Induced-current contrast of a small defect, with saturation

A small recombining sphere lowers the current collected by a junction by

ΔI = q g n₀(r_d) f(r_d),   with g = 4πa²S/(1 + Sa/D).   (1)

Here q is the elementary charge, a the radius of the sphere, r_d the position of its centre, S its surface recombination velocity and D the diffusion coefficient of the minority carriers. The excess density n₀ and the collection probability f are those of the specimen without the defect.

Premises. The neutral part of an n-type semiconductor fills the half-space z > 0. The plane z = 0 is the edge of the depletion layer of a planar junction, which removes every hole that reaches it. A steady beam creates pairs at a rate G per unit volume in a bounded part of the neutral region. Injection is low and the holes move by diffusion, so the excess hole density, written n, obeys

D∇²n − n/τ + G = 0.   (2)

The coefficient D and the lifetime τ are uniform, and L = √(Dτ) is the diffusion length. The density vanishes at z = 0 and at infinity. The collected current is counted positive, I = qD∫(∂n/∂z) dA over the plane z = 0. Its value without the defect is I₀, and ΔI = I₀ − I is the loss.

The centre of the defect lies at a depth d > a, and r denotes the distance from that centre. No pairs are generated in the volume that the sphere occupies, and no holes diffuse through it. The flux density into its surface is S times the density there:

D ∂n/∂r = S n   at r = a.   (3)

Two abbreviations are used throughout: s = Sa/D and x = a/L.

Beside f: why it is a probability

Problem 1. Find a function f that gives the defect-free current as I₀ = q∫G f dV for any distribution G.

Solution. Let f obey the source-free equation D∇²f = f/τ, with f = 1 on the junction and f → 0 at great depth. Then

f = exp(−z/L).   (4)

Multiply (2), written for n₀, by f, and subtract n₀ times the equation for f. The lifetime terms cancel and leave

D∇·(f∇n₀ − n₀∇f) = −G f.   (5)

Integrate over the half-space with the divergence theorem. On the junction the outward normal points along −z, while f = 1 and n₀ = 0. The left side therefore becomes −D∫(∂n₀/∂z) dA = −I₀/q, and

I₀ = q∫G f dV.   (6)

A source that releases holes at one point thus delivers the fraction f of them to the junction. This makes f the collection probability at that point. Since (2) is linear, a point sink that removes R holes per unit time counts as a negative source and lowers the current by qRf.

Beside ΔI: the loss is decided at the surface of the defect

Problem 2. Express ΔI as an integral over the sphere, without assuming that the sphere is small.

Solution. Equation (5) holds outside the sphere with n in place of n₀ and with the same f. Integrate it over the half-space less the sphere. On the new boundary the outward normal of this region points toward r_d, so

−I/q − D∮(f ∂n/∂r − n ∂f/∂r) dA = −∫G f dV.

The right side is −I₀/q, because G vanishes inside the sphere. Hence

ΔI = qD∮(f ∂n/∂r − n ∂f/∂r) dA.

With (3) the integrand becomes n(Sf − D ∂f/∂r)/D. If f were uniform over the sphere, the loss would be qf times the capture rate ∮Sn dA: each captured hole is weighted by the probability that it would otherwise have been collected.

Now write n = n₀ + δn. The part containing n₀ integrates to zero, as follows from integrating (5) over the interior of the sphere, where G = 0. What remains is

ΔI = qD∮(f ∂δn/∂r − δn ∂f/∂r) dA.   (7)

The problem is reduced to finding the disturbance δn at the surface of the defect.

Beside the denominator of g: where saturation comes from

Problem 3. Remove the junction, let L → ∞, and hold the density at n∞ far from the sphere. Find the capture rate and its limits for small and large S.

Solution. The density obeys Laplace's equation, whose spherically symmetric solution with this far value is n = n∞(1 − b/r). Condition (3) reads Db/a² = S(1 − b/a), which gives

b = as/(1 + s),   n(a) = n∞/(1 + s).   (8)

The inward flow through any concentric sphere is 4πr²D ∂n/∂r = 4πDb n∞. Writing it as g n∞ defines the capture coefficient, a volume per unit time:

g = 4πDb = 4πa²S/(1 + Sa/D).   (9)

The length b is the radius of a perfectly absorbing sphere with the same capture rate. The reciprocal of (9) is

1/g = 1/(4πa²S) + 1/(4πDa).

The first term belongs to recombination at the surface and the second to diffusion toward it. They are equal at S = D/a.

For s ≪ 1 the surface density stays close to n∞, and g ≈ 4πa²S grows with the area. For s ≫ 1 the surface density falls as 1/S, so the product S n(a) stops growing and g saturates at 4πDa, which is proportional to the radius. The surface density cannot fall below zero, and this bounds the gradient that drives the supply.

The denominator also explains why (1) contains the undisturbed density. The true capture rate is 4πa²S n(a), and the ratio n(a)/n∞ has been absorbed into g. Multiplying 4πa²S by the undisturbed density would overstate the rate by the factor 1 + s.

Beside n₀(r_d) f(r_d): why values at the centre appear

Problem 4. Let L be finite and n₀ non-uniform, and treat the disturbance δn as spreading into an unbounded medium. Find the contribution of its spherically symmetric part to (7), and recover (1).

Solution. Expand n₀, f and δn in spherical harmonics about r_d. Equations (2) and (3) do not mix different harmonics, and by orthogonality (7) is a sum of separate contributions from each degree. Degree zero is the mean over directions.

Let u be any solution of the source-free equation inside a ball. Its mean ū(r) over a concentric sphere obeys (rū)″ = rū/L², where primes denote derivatives with respect to r. The solution that is finite at the centre is

ū(r) = u(centre) sinh(r/L)/(r/L).   (10)

This mean-value rule applies to both n₀ and f, and it brings in their values at r_d.

The mean of δn obeys the same radial equation outside the sphere and decays with distance, so it has the form −B exp(−r/L)/r. Average (3) over the surface and multiply by a/D:

n₀(r_d)[cosh x − (sinh x)/x] + (B/a)(1 + x) exp(−x) = s[n₀(r_d)(sinh x)/x − (B/a) exp(−x)].

Solving for B gives

B = a n₀(r_d) exp(x) [(1 + s)(sinh x)/x − cosh x]/(1 + s + x).

Insert the means of δn and f into (7). The contribution of degree zero is

ΔI₀ = 4πqDB f(r_d) exp(−x) [(1 + x)(sinh x)/x + cosh x − (sinh x)/x].

The bracket equals sinh x + cosh x = exp(x), so ΔI₀ = 4πqDB f(r_d). This is the loss caused by a point sink of strength R = 4πDB at the centre. It can be written ΔI₀ = q g_L n₀(r_d) f(r_d), with

g_L = 4πDa exp(x) [(1 + s)(sinh x)/x − cosh x]/(1 + s + x).   (11)

For small x the bracket in (11) is s + (s − 2)x²/6 + …, and at fixed s

g_L = g [1 + xs/(1 + s) + terms of order x²].

As x → 0, g_L tends to g and ΔI₀ becomes (1). The first correction is the fraction xs/(1 + s) = b/L.

The expansion of the bracket also imposes a lower limit on S. At S = 0, (11) reduces to −4πDax²/3 = −(4πa³/3)/τ in leading order. This is a gain, because the sphere excludes a volume in which holes would have recombined. For the term s to dominate the bracket, s ≫ x² is required.

Beside "small": the sphere is also an obstacle

Problem 5. Find the contribution of degree one to (7) for a ≪ L. Compare it with (1), given that n₀ varies near the defect on a length ℓ ≫ a, so that |∇n₀| ≤ n₀/ℓ.

Solution. Let e be the radial unit vector, and take the gradients at r_d. In leading order the parts of degree one are r e·∇n₀ for the density and r e·∇f for the collection probability. Close to the sphere δn obeys Laplace's equation, and its decaying solution of degree one is βa³(e·∇n₀)/r². Condition (3) becomes 1 − 2β = s(1 + β), so

β = (1 − s)/(2 + s).

At r = a the integrand of (7) is (−2βa − βa)(e·∇n₀)(e·∇f). The surface integral of the product of the two projections is (4πa²/3)∇n₀·∇f. Therefore

ΔI₁ = 4πqDa³ [(s − 1)/(s + 2)] ∇n₀·∇f.   (12)

A reflecting sphere, S = 0, that lies between a deep source and the junction has opposed gradients and gives ΔI₁ > 0. It lowers the current by blocking the path, although it captures nothing.

Dividing (12) by (1) gives the relative size

[(s² − 1)/(s(s + 2))] a² ∇n₀·∇f/(n₀f).   (13)

The first factor has a magnitude below 1 for s ≥ 1 and below 1/(2s) for s < 1. Since |∇f| = f/L, the magnitude of (13) is at most [1 + 1/(2s)] a²/(Lℓ). The gradient term is therefore small when a² ≪ Lℓ and s ≫ a²/(Lℓ). In degree j the same matching of r^j to r^(−j−1) brings a factor a^(2j+1), so each further degree carries two more powers of a.

Beside "a ≪ L": the depth is a second condition

Problem 6. The disturbance used in Problem 4 does not vanish on the junction. Restore that boundary condition for a ≪ d, and state the range of validity of (1).

Solution. The function exp(−ρ/L)/(4πDρ) solves the source-free equation at a distance ρ > 0 from a point, and the flow out of a small sphere around that point tends to one. Subtracting its mirror image in the plane z = 0 gives the density due to a unit source in the half-space:

K = [exp(−ρ/L)/ρ − exp(−ρ′/L)/ρ′]/(4πD).   (14)

Here ρ′ is the distance from the mirror point. K vanishes on the junction and is symmetric in source point and field point.

A sink of strength R produces δn = −RK. Its image is a source at a distance 2d from the defect, and it adds R exp(−2d/L)/(8πDd) to the density that the sphere responds to. With g_L replaced by g,

R = g [n₀(r_d) + R exp(−2d/L)/(8πDd)].

Solve for R, use g = 4πDb, and multiply by q f(r_d):

ΔI = q g n₀(r_d) f(r_d)/[1 − (b/2d) exp(−2d/L)].   (15)

At given n₀(r_d) the junction increases the loss. For d ≪ L the correction is governed by b/2d, which the condition a ≪ L does not restrict.

Equation (1) is thus the leading term, under the premises (2) and (3), when a is much smaller than each of L, d and ℓ, and when s is much larger than both a²/L² and a²/(Lℓ). None of these conditions sets an upper limit on S, so (1) covers the saturated case.

Beside "contrast": what a scan can determine

Problem 7. The generation is spherically symmetric about a point at depth h and at lateral distance X from the defect. It fills a ball of radius w that lies in the neutral region and does not touch the defect. Find the contrast C = ΔI/I₀ from (1), and invert it for S.

Solution. The density n₀(r_d) is ∫GK dV, and the current I₀ is q∫Gf dV. Both K and f obey the source-free equation inside the generation ball. By (10) the ball acts in both integrals as a point source of strength

G₀ = ∫G [sinh(ρ/L)/(ρ/L)] dV,

with ρ measured from its centre. Hence I₀ = qG₀ exp(−h/L), and

n₀(r_d) = (G₀/4πD)[exp(−r₁/L)/r₁ − exp(−r₂/L)/r₂],

where r₁² = X² + (d − h)² and r₂² = X² + (d + h)². Inserting these and f(r_d) = exp(−d/L) into (1) gives

C = bH,   H = exp(−(d − h)/L) [exp(−r₁/L)/r₁ − exp(−r₂/L)/r₂].   (16)

The strength and the radius of the source have cancelled. The difference r₂² − r₁² = 4dh does not depend on X, and exp(−ρ/L)/ρ is a decreasing convex function of ρ². The contrast is therefore greatest at X = 0.

The shape of the scan is contained in H, which involves neither a nor S. These two enter through the single length b, so all pairs of a and S with the same b give the same scan. At fixed radius,

C = C_sat s/(1 + s),   C_sat = aH.   (17)

When d, h and L are known, a reading of C fixes b = C/H. Since b < a for any finite S, this is a lower bound on the radius. If a is known as well, (8) gives s = b/(a − b), that is

S = Db/[a(a − b)].   (18)

From (17), d ln C/d ln S = 1/(1 + s). To first order, a relative error in C is thus multiplied by 1 + s when it is carried into S.

Beside the numbers: a nickel silicide precipitate in n-type silicon

Problem 8. Model the precipitate as a sphere obeying (3). Any space-charge shell is counted inside the sphere, so that a is the radius at which neutral silicon begins and S is an effective velocity at that radius. The following parameters are assumed, and the results belong to this model:

a = 0.2 µm, S = 3 × 10⁶ cm/s, d = 4 µm,
D = 12 cm²/s, L = 30 µm, donor density N = 10¹⁶ cm⁻³.

The beam is represented by a uniform generation ball with assumed values h = 1 µm, w = 0.5 µm and G₀ = 10¹¹ s⁻¹.

(a) Find the loss and the contrast with the beam above the precipitate, and the width of the scan.
(b) Check the conditions of validity.
(c) Show how the contrast depends on S.
(d) Interpret two supposed peak readings, 1.5 % and 4 %, taken in the same geometry.

Solution. (a) The crossover velocity is D/a = 6.00 × 10⁵ cm/s, so s = 5 and b = 0.167 µm. Equation (9) gives g = 0.00251 cm³/s, which is 83.3 % of the saturation value 4πDa = 0.00302 cm³/s.

At X = 0 the defect-free density is n₀(r_d) = 8.77 × 10¹¹ cm⁻³, and the collection probability is f(r_d) = 0.875. Equation (1) then gives ΔI = 0.309 nA out of I₀ = 15.5 nA. The contrast is C = 2.00 %, and the geometrical factor is H = 0.120 µm⁻¹.

Solving H(X) = H(0)/2 gives a full width at half maximum of 5.78 µm. This is more than ten times the diameter of the sphere, and by (16) it is set by d, h and L.

(b) Since K ≤ 1/(4πDρ) and the total generation rate does not exceed G₀, the density n₀ is at most 3G₀/(8πDw), the value of the integral of this bound at the centre of the ball. That is 1.99 × 10¹³ cm⁻³, or 0.20 % of N, so the injection is low.

At the defect both gradients point toward the junction, and n₀/|∇n₀| = 1.86 µm, which serves as ℓ. The three corrections to (1) all increase the loss:

finite diffusion length, from (11): 0.56 %
gradient term, from (13): 0.049 %
image in the junction, from (15): 1.6 %

The image term is the largest. Applying the first and third as factors and adding the second raises the contrast to 2.04 %.

A solution that does not use the expansion in harmonics confirms this value. Place six point sinks, each of the form (14), on the vertical axis inside the sphere, a/10 apart and centred on r_d. Fix their strengths by imposing (3) at six polar angles, equally spaced in the cosine from pole to pole. Summing qRf over the sinks gives a contrast of 2.04 %.

(c) For four assumed values of S and for the saturated limit, with the other parameters unchanged, (9) and (17) give:

assumed S = 1 × 10⁴ cm/s:  s = 0.0167,  g = 4.94 × 10⁻⁵ cm³/s,  C = 0.0393 %
assumed S = 1 × 10⁵ cm/s:  s = 0.167,  g = 4.31 × 10⁻⁴ cm³/s,  C = 0.342 %
assumed S = 1 × 10⁶ cm/s:  s = 1.67,  g = 0.00188 cm³/s,  C = 1.50 %
assumed S = 1 × 10⁷ cm/s:  s = 16.7,  g = 0.00285 cm³/s,  C = 2.26 %
S → ∞:  g = 0.00302 cm³/s,  C = 2.39 %

The first tenfold step in S multiplies the contrast by 8.7, and the third by 1.5. In the first row the gradient term (13) has changed sign and reduces the loss by 2.1 %. Its greater weight there follows from the factor 1/s in (13).

The contrast C at X = 0, from (17), is plotted against S on logarithmic axes for a = 0.2 µm, d = 4 µm, h = 1 µm, L = 30 µm and D = 12 cm²/s. At small S it follows the straight line obtained by omitting the denominator of g, while at large S it levels off toward C_sat = 2.39 %. The two limits cross at S = D/a = 6.00 × 10⁵ cm/s, where the contrast is half its saturated value and diffusion toward the sphere takes over from surface recombination as the limit on capture.

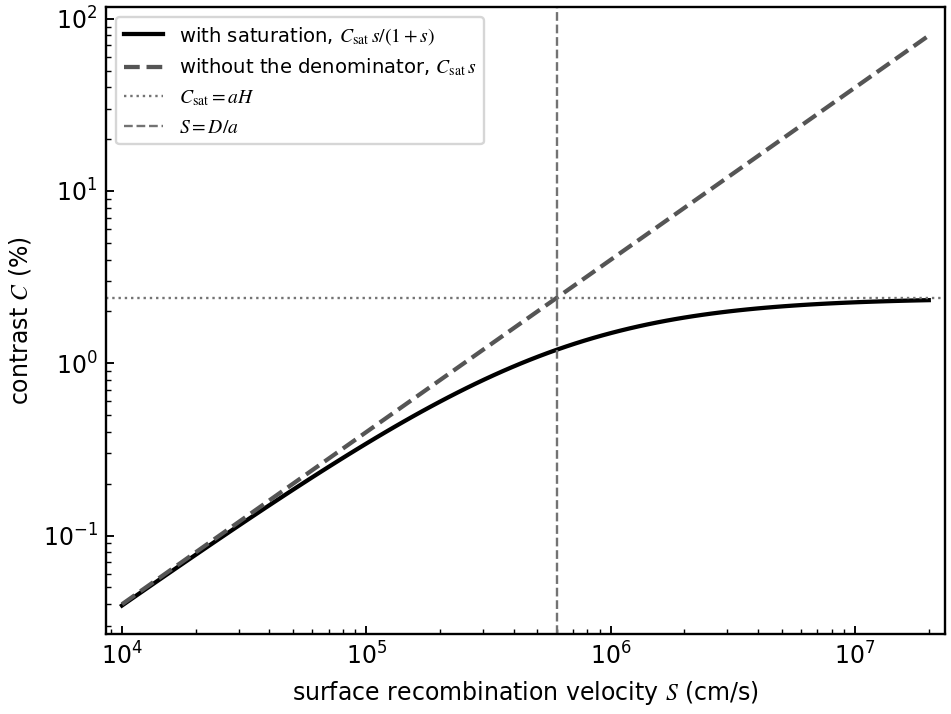

(d) The reading of 1.5 % gives b = 0.125 µm, which is smaller than the assumed radius. Equation (18) then gives S = 1.0 × 10⁶ cm/s, and a relative error in the reading is magnified 2.7 times in this value.

The reading of 4 % gives b = 0.334 µm, which is larger than the assumed radius. It exceeds the saturated contrast of 2.39 %, so no value of S reproduces it with this sphere. Within (1), a precipitate that gives this reading at this depth has a capturing radius of at least 0.334 µm.